THE FLUX-SIDE FUNCTION OF A FREE PARTICLE AT t → 0+

Comment 1. On the line "let C_fs(t) be the flux-side function of the dividing plane q = 0".

Premises. A particle of mass m moves freely, with q its coordinate normal to the plane and p the conjugate momentum. The Hamiltonian of the normal motion is H = p²/2m. The step function θ(q) is 1 for q > 0 and 0 for q < 0. Temperature enters through β = 1/(k_B T), and h = 2πħ. The symmetrically split function is

C_fs(t) = Tr[ e^(−βH/2) F e^(−βH/2) θ(t) ],
θ(t) = e^(iHt/ħ) θ(q) e^(−iHt/ħ),

where F is the flux operator of Comment 2. Its unit is that of a rate.

An atom in three dimensions also moves parallel to the plane. That motion adds a commuting term H_∥ to the Hamiltonian, and neither F nor θ(q) acts on it. Its two real-time factors cancel, its two Boltzmann factors combine to e^(−βH_∥), and its trace is a constant Q_∥. Everything below is the flux-side function divided by Q_∥.

The claim has three parts. For the free particle

C_fs(t) = (1/(2πħβ)) t/√(t² + τ²), with τ = βħ/2.

This function tends to zero as t → 0+. It approaches k_B T/h as t → ∞, whereas the classical function equals k_B T/h at every t > 0. What is absent is therefore a nonzero short-time limit; the limit itself exists and is zero.

Comment 2. On the line "F = (i/ħ)[H, θ(q)]".

F is the rate of change of θ(t) at t = 0, so positive flux runs towards q > 0. To evaluate the commutator, use [p, θ(q)] = −iħ δ(q) and the product rule:

[p², θ] = p[p, θ] + [p, θ]p = −iħ (p δ(q) + δ(q) p).

Multiplication by i/(2mħ) gives

F = (1/2m)(p δ(q) + δ(q) p).

Both orderings are needed, because p and δ(q) do not commute. In terms of the position state |0⟩ at the plane, δ(q) = |0⟩⟨0|, so

F = (1/2m)(p|0⟩⟨0| + |0⟩⟨0|p).

Comment 3. On the line "the trace is well defined".

The state |0⟩ is not normalisable, but the Boltzmann factors on either side of F cure this. Define

v = e^(−βH/2)|0⟩,  u = (1/2m) e^(−βH/2) p|0⟩.

The thermally smoothed flux operator is then

B = e^(−βH/2) F e^(−βH/2) = |u⟩⟨v| + |v⟩⟨u|.

In the momentum representation v and u are a Gaussian and p times a Gaussian, up to constants. Both are normalisable. B is thus a bounded operator of rank two, and its trace with the bounded operator θ(t) is finite:

C_fs(t) = ⟨v|θ(t)|u⟩ + ⟨u|θ(t)|v⟩ = 2 Re ⟨v|θ(t)|u⟩.

Let v_t = e^(−iHt/ħ)v and u_t = e^(−iHt/ħ)u. Since θ(q) restricts the position integral to y > 0,

C_fs(t) = 2 Re ∫₀^∞ v_t(y)* u_t(y) dy.

Comment 4. On the line "insert the free propagator in complex time".

The Boltzmann factor and the propagator commute and merge into e^(−aH), with

a = β/2 + it/ħ.

For Re a > 0, insertion of momentum states gives a convergent Gaussian integral:

⟨y|e^(−aH)|x⟩ = (1/2πħ) ∫ exp[ip(y − x)/ħ − ap²/2m] dp
= √(m/(2πħ²a)) exp[−m(y − x)²/(2ħ²a)].

The integral runs over all p, and the root is the one with positive real part. Call the kernel K_a(y, x), and write K_a(y) for K_a(y, 0). Then v_t(y) = K_a(y).

For u_t the operator p stands to the left of |0⟩ and to the right of e^(−aH). Acting on the right-hand argument of a kernel, it gives +iħ ∂/∂x:

⟨y|e^(−aH) p|x⟩ = iħ ∂K_a(y, x)/∂x.

The sign is opposite to the familiar −iħ ∂/∂y because x labels a ket. Differentiation of the exponent gives m(y − x)/(ħ²a), hence at x = 0

u_t(y) = (1/2m) · iħ · (my/(ħ²a)) K_a(y) = (iy/(2ħa)) K_a(y).

Comment 5. On the line "the remaining integral is elementary".

Substitute both functions into the result of Comment 3:

C_fs(t) = (1/ħ) Re(i/a) ∫₀^∞ y |K_a(y)|² dy.

Three pieces are needed.

First, 1/a = a*/|a|², so Re(i/a) = −Im(1/a) = t/(ħ|a|²).

Second, Re(1/a) = β/(2|a|²), so

|K_a(y)|² = (m/(2πħ²|a|)) exp[−mβy²/(2ħ²|a|²)].

Third, ∫₀^∞ y e^(−κy²) dy = 1/(2κ). With κ = mβ/(2ħ²|a|²) this equals ħ²|a|²/(mβ), and therefore

∫₀^∞ y |K_a(y)|² dy = |a|/(2πβ).

The product of the pieces is

C_fs(t) = (1/ħ) · t/(ħ|a|²) · |a|/(2πβ) = t/(2πħ²β|a|).

Finally ħ|a| = √(t² + β²ħ²/4) = √(t² + τ²), which gives

C_fs(t) = (1/(2πħβ)) t/√(t² + τ²).

The mass has cancelled. The prefactor is k_B T/h, because 2πħ = h and 1/β = k_B T.

Comment 6. On the line "C_fs starts from zero".

For t much smaller than τ the root tends to τ, and

C_fs(t) → t/(2πħβτ) = t/(πħ²β²).

The function leaves zero linearly with a finite slope. Its derivative at any time is

dC_fs/dt = (1/(2πħβ)) τ²/(t² + τ²)^(3/2).

The area under this derivative from t = 0 to ∞ is k_B T/h. The flux that the classical function collects at one instant is here spread over times of order τ.

At t = τ the function equals 1/√2 of its long-time value. To reach a fraction f of that value, with 0 < f < 1, set t/√(t² + τ²) = f, square, and solve for t:

t_f = fτ/√(1 − f²).

This time diverges as f → 1, so the long-time value is approached and not attained at any finite time.

Comment 7. On the line "the classical function jumps".

The classical counterpart replaces the trace by a phase-space integral with measure dq dp/(2πħ), and the flux operator by δ(q)p/m:

C_cl(t) = (1/2πħ) ∫∫ e^(−βp²/2m) δ(q) (p/m) θ(q + pt/m) dq dp.

The delta function sets q = 0 and leaves θ(pt/m). For t > 0 this equals θ(p), whatever the size of t. Hence

C_cl(t > 0) = (1/2πħ) ∫₀^∞ (p/m) e^(−βp²/2m) dp = 1/(2πħβ) = k_B T/h.

At t = 0 the step function is the same constant for every p, and the integrand is odd in p, so C_cl(0) = 0. The jump arises because a trajectory that starts on the plane is on the side of its momentum after any positive time, however short.

Comment 8. On the line "quantum mechanics smears the dividing surface".

This statement can be made into a second derivation. From Comment 4 at t = 0, v(x) = K_{β/2}(x) and u(x) = (ix/(ħβ)) v(x). The kernel of B is therefore

⟨x|B|x′⟩ = (i/(ħβ)) (x − x′) v(x) v(x′),
v(x)v(x′) = (m/(πħ²β)) exp[−m(x² + x′²)/(ħ²β)].

Take the Wigner transform with the convention

B_W(q, p) = ∫ e^(−ipΔ/ħ) ⟨q + Δ/2|B|q − Δ/2⟩ dΔ.

Here x − x′ = Δ and x² + x′² = 2q² + Δ²/2, so the q and Δ dependences separate. The Gaussian in Δ transforms to

∫ e^(−ipΔ/ħ) e^(−mΔ²/(2ħ²β)) dΔ = √(2πħ²β/m) e^(−βp²/2m).

The extra factor Δ acts as iħ ∂/∂p and brings down −iħβp/m. Multiplied by i/(ħβ), this is p/m. The result is

B_W(q, p) = (p/m) e^(−βp²/2m) · G(q),
G(q) = (1/√(2πσ²)) e^(−q²/(2σ²)),  σ² = ħ²β/(4m).

Compared with the classical integrand, δ(q) has been replaced by a normalised Gaussian of standard deviation σ. The momentum factor is unchanged.

The other operator needs no approximation either. The free Heisenberg position is q + pt/m, which is linear in the operators q and p. The Wigner transform of exp[ik(q + pt/m)] is the same exponential of the classical variables, and a Fourier superposition over k carries this over to θ(q + pt/m). With Tr[AB] = (1/2πħ)∫∫ A_W B_W dq dp,

C_fs(t) = (1/2πħ) ∫∫ (p/m) e^(−βp²/2m) G(q) θ(q + pt/m) dq dp.

Comment 9. On the line "the two forms agree".

The q integral in Comment 8 is the probability that a Gaussian variable exceeds −pt/m:

∫ G(q) θ(q + pt/m) dq = ½[1 + erf(pt/(mσ√2))].

The constant ½ multiplies an odd function of p and drops out. For the rest, write (p/m)e^(−βp²/2m) = −(1/β) d(e^(−βp²/2m))/dp and integrate by parts. The boundary terms vanish, and

C_fs(t) = (1/(2πħβ)) · (t/(mσ√(2π))) ∫ exp[−βp²/2m − p²t²/(2m²σ²)] dp.

The Gaussian integral equals √(2π)/√(β/m + t²/(m²σ²)). Multiplying numerator and denominator by mσ leaves

C_fs(t) = (1/(2πħβ)) t/√(t² + mβσ²).

Since mβσ² = β²ħ²/4 = τ², the result of Comment 5 is recovered.

This form also explains the delay. The thermal momentum spread √(m/β) corresponds to a speed 1/√(mβ), and

τ = σ√(mβ) = σ/(1/√(mβ)).

So τ is the time in which a particle of that speed travels the distance σ. At times much shorter than τ, the side on which a particle is found is decided mainly by its initial position in G(q), which is uncorrelated with the sign of p. The contributions of p and −p then cancel.

Comment 10. On the line "the zero at t = 0 is a matter of symmetry".

The vanishing limit does not depend on the explicit free-particle formula. Let H = p²/2m + V(q) be self-adjoint with real V, and suppose that v and u, defined as in Comment 3, are normalisable. The kernel of e^(−βH/2) is real. Hence v(x) is real, while u(x), which contains one factor iħ and a derivative of a real kernel, is imaginary. The diagonal of B is

⟨x|B|x⟩ = u(x)v(x) + v(x)u(x)* = 2v(x) Re u(x) = 0.

Therefore C_fs(0) = ∫₀^∞ ⟨x|B|x⟩ dx = 0.

A zero at t = 0 does not by itself exclude a jump, as Comment 7 shows. Continuity must be proved separately. Since θ(q) has operator norm 1 and time evolution preserves norms,

|⟨v_t|θ|u_t⟩ − ⟨v|θ|u⟩| ≤ ‖v_t − v‖ ‖u‖ + ‖v‖ ‖u_t − u‖.

Unitary evolution under a self-adjoint H is strongly continuous, so both terms on the right tend to zero with t. It follows that C_fs(0+) = C_fs(0) = 0 under the stated premises.

Comment 11. On the line "another placement of the Boltzmann operator might restore the jump".

Test this with the Kubo average, which distributes the Boltzmann operator evenly over all splittings:

C_K(t) = (1/β) ∫₀^β Tr[ e^(−(β−λ)H) F e^(−λH) θ(t) ] dλ.

For the free particle and t > 0, set b = β − λ + it/ħ and c = λ − it/ħ, so that b + c = β. The steps of Comment 4 give for the trace

(i/2ħ)(1/b − 1/c) ∫₀^∞ y K_b(y) K_c(y) dy.

The combined exponent is −mβy²/(2ħ²bc), because 1/b + 1/c = β/(bc). The real part of bc is λ(β − λ) + t²/ħ² > 0, so the integral converges and equals √(bc)/(2πβ). The trace is

i(c − b)/(4πħβ√(bc)).

At λ = β/2 this reduces to C_fs(t). For the average, note that d(bc)/dλ = b − c, so (c − b)/√(bc) = −2 d√(bc)/dλ. The λ integral is then fixed by its end points, where bc = t²/ħ² ± iβt/ħ, with the plus sign at λ = β. The two roots are complex conjugates, and their difference is 2i times an imaginary part:

C_K(t) = (1/(πħβ²)) Im √(t²/ħ² + iβt/ħ)
= (1/(2πħβ)) Im √(s² + 2is),  s = t/τ.

As s → ∞ the imaginary part tends to 1, and the long-time value is again k_B T/h. As s → 0+ it behaves as √s. The rise is steeper than the linear rise of C_fs, but the limit is still zero. Kubo averaging does not restore the jump.

Does either placement of the Boltzmann operator leave a nonzero flux at short times? The plot shows C_fs and C_K for the free particle in units of k_B T/h against t/τ, both axes logarithmic; in these units the curves are the same for every mass and temperature. Towards short times C_fs falls with slope 1 and C_K with slope 1/2, and neither levels off, while the classical value stays at 1.

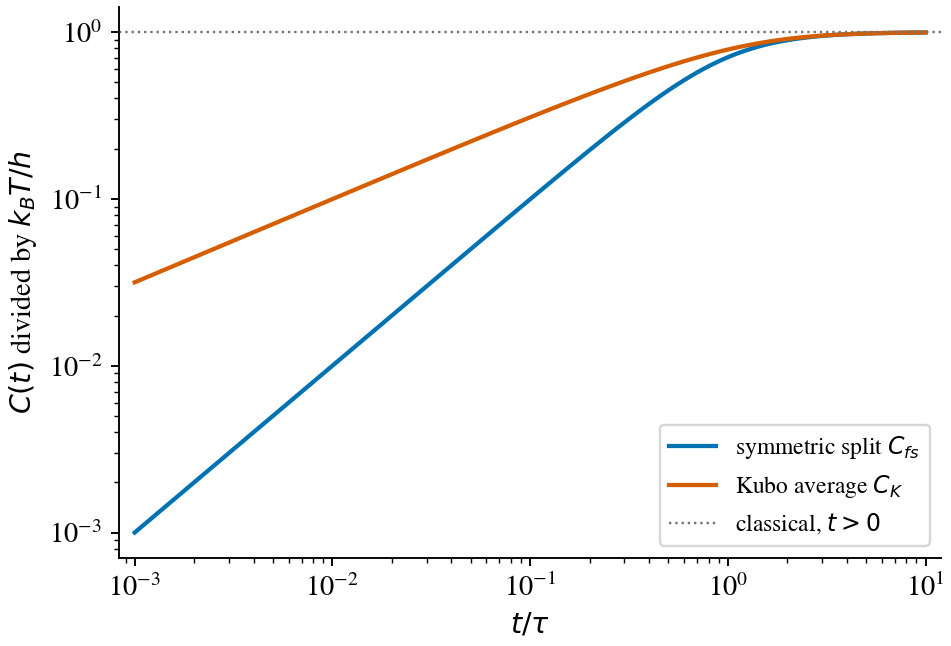

Comment 12. On the line "the classical result follows as ħ → 0".

Remove the common factor 1/(2πħ) by considering

2πħ C_fs(t) = (1/β) t/√(t² + β²ħ²/4).

If ħ → 0 at fixed t > 0, the right side tends to 1/β, the classical value. If t → 0+ at fixed ħ > 0, it tends to 0. The two limits do not commute. The function depends on t and ħ through the ratio t/(βħ/2), and the outcome depends on whether this ratio is sent to infinity or to zero.

For transition-state theory the consequence is direct. Classically, the flux-side function at t → 0+ supplies an instantaneous estimate of the rate times the reactant partition function. The same prescription applied to C_fs gives zero, although the long-time value for the free particle is k_B T/h.

Comment 13. Numerical illustration: an H atom crossing a flat plane at 300 K.

The atom has mass 1.008 amu and moves freely, as in Comment 1. The delay time is

τ = ħ/(2k_B T) = 12.7 fs,

and the long-time value is

k_B T/h = 6.25 × 10¹² s⁻¹.

The classical function has this value at every positive time. The quantum function at three chosen times is:

t = 1 fs:  C_fs = 4.90 × 10¹¹ s⁻¹, a fraction 0.0783 of k_B T/h
t = 10 fs:  C_fs = 3.86 × 10¹² s⁻¹, a fraction 0.618 of k_B T/h
t = 100 fs:  C_fs = 6.20 × 10¹² s⁻¹, a fraction 0.992 of k_B T/h

By the formula of Comment 6, a fraction 0.99 of k_B T/h is reached at t_f = 89.3 fs.

The mass enters through the smearing length of Comment 8, σ = (ħ/2)√(β/m) = 0.200 Å. Dividing σ by the thermal speed √(k_B T/m) = 1570 m/s returns the same τ. The H atom thus has a definite long-time flux through the plane, but its symmetrically split flux-side function contains none of that flux in the limit t → 0+.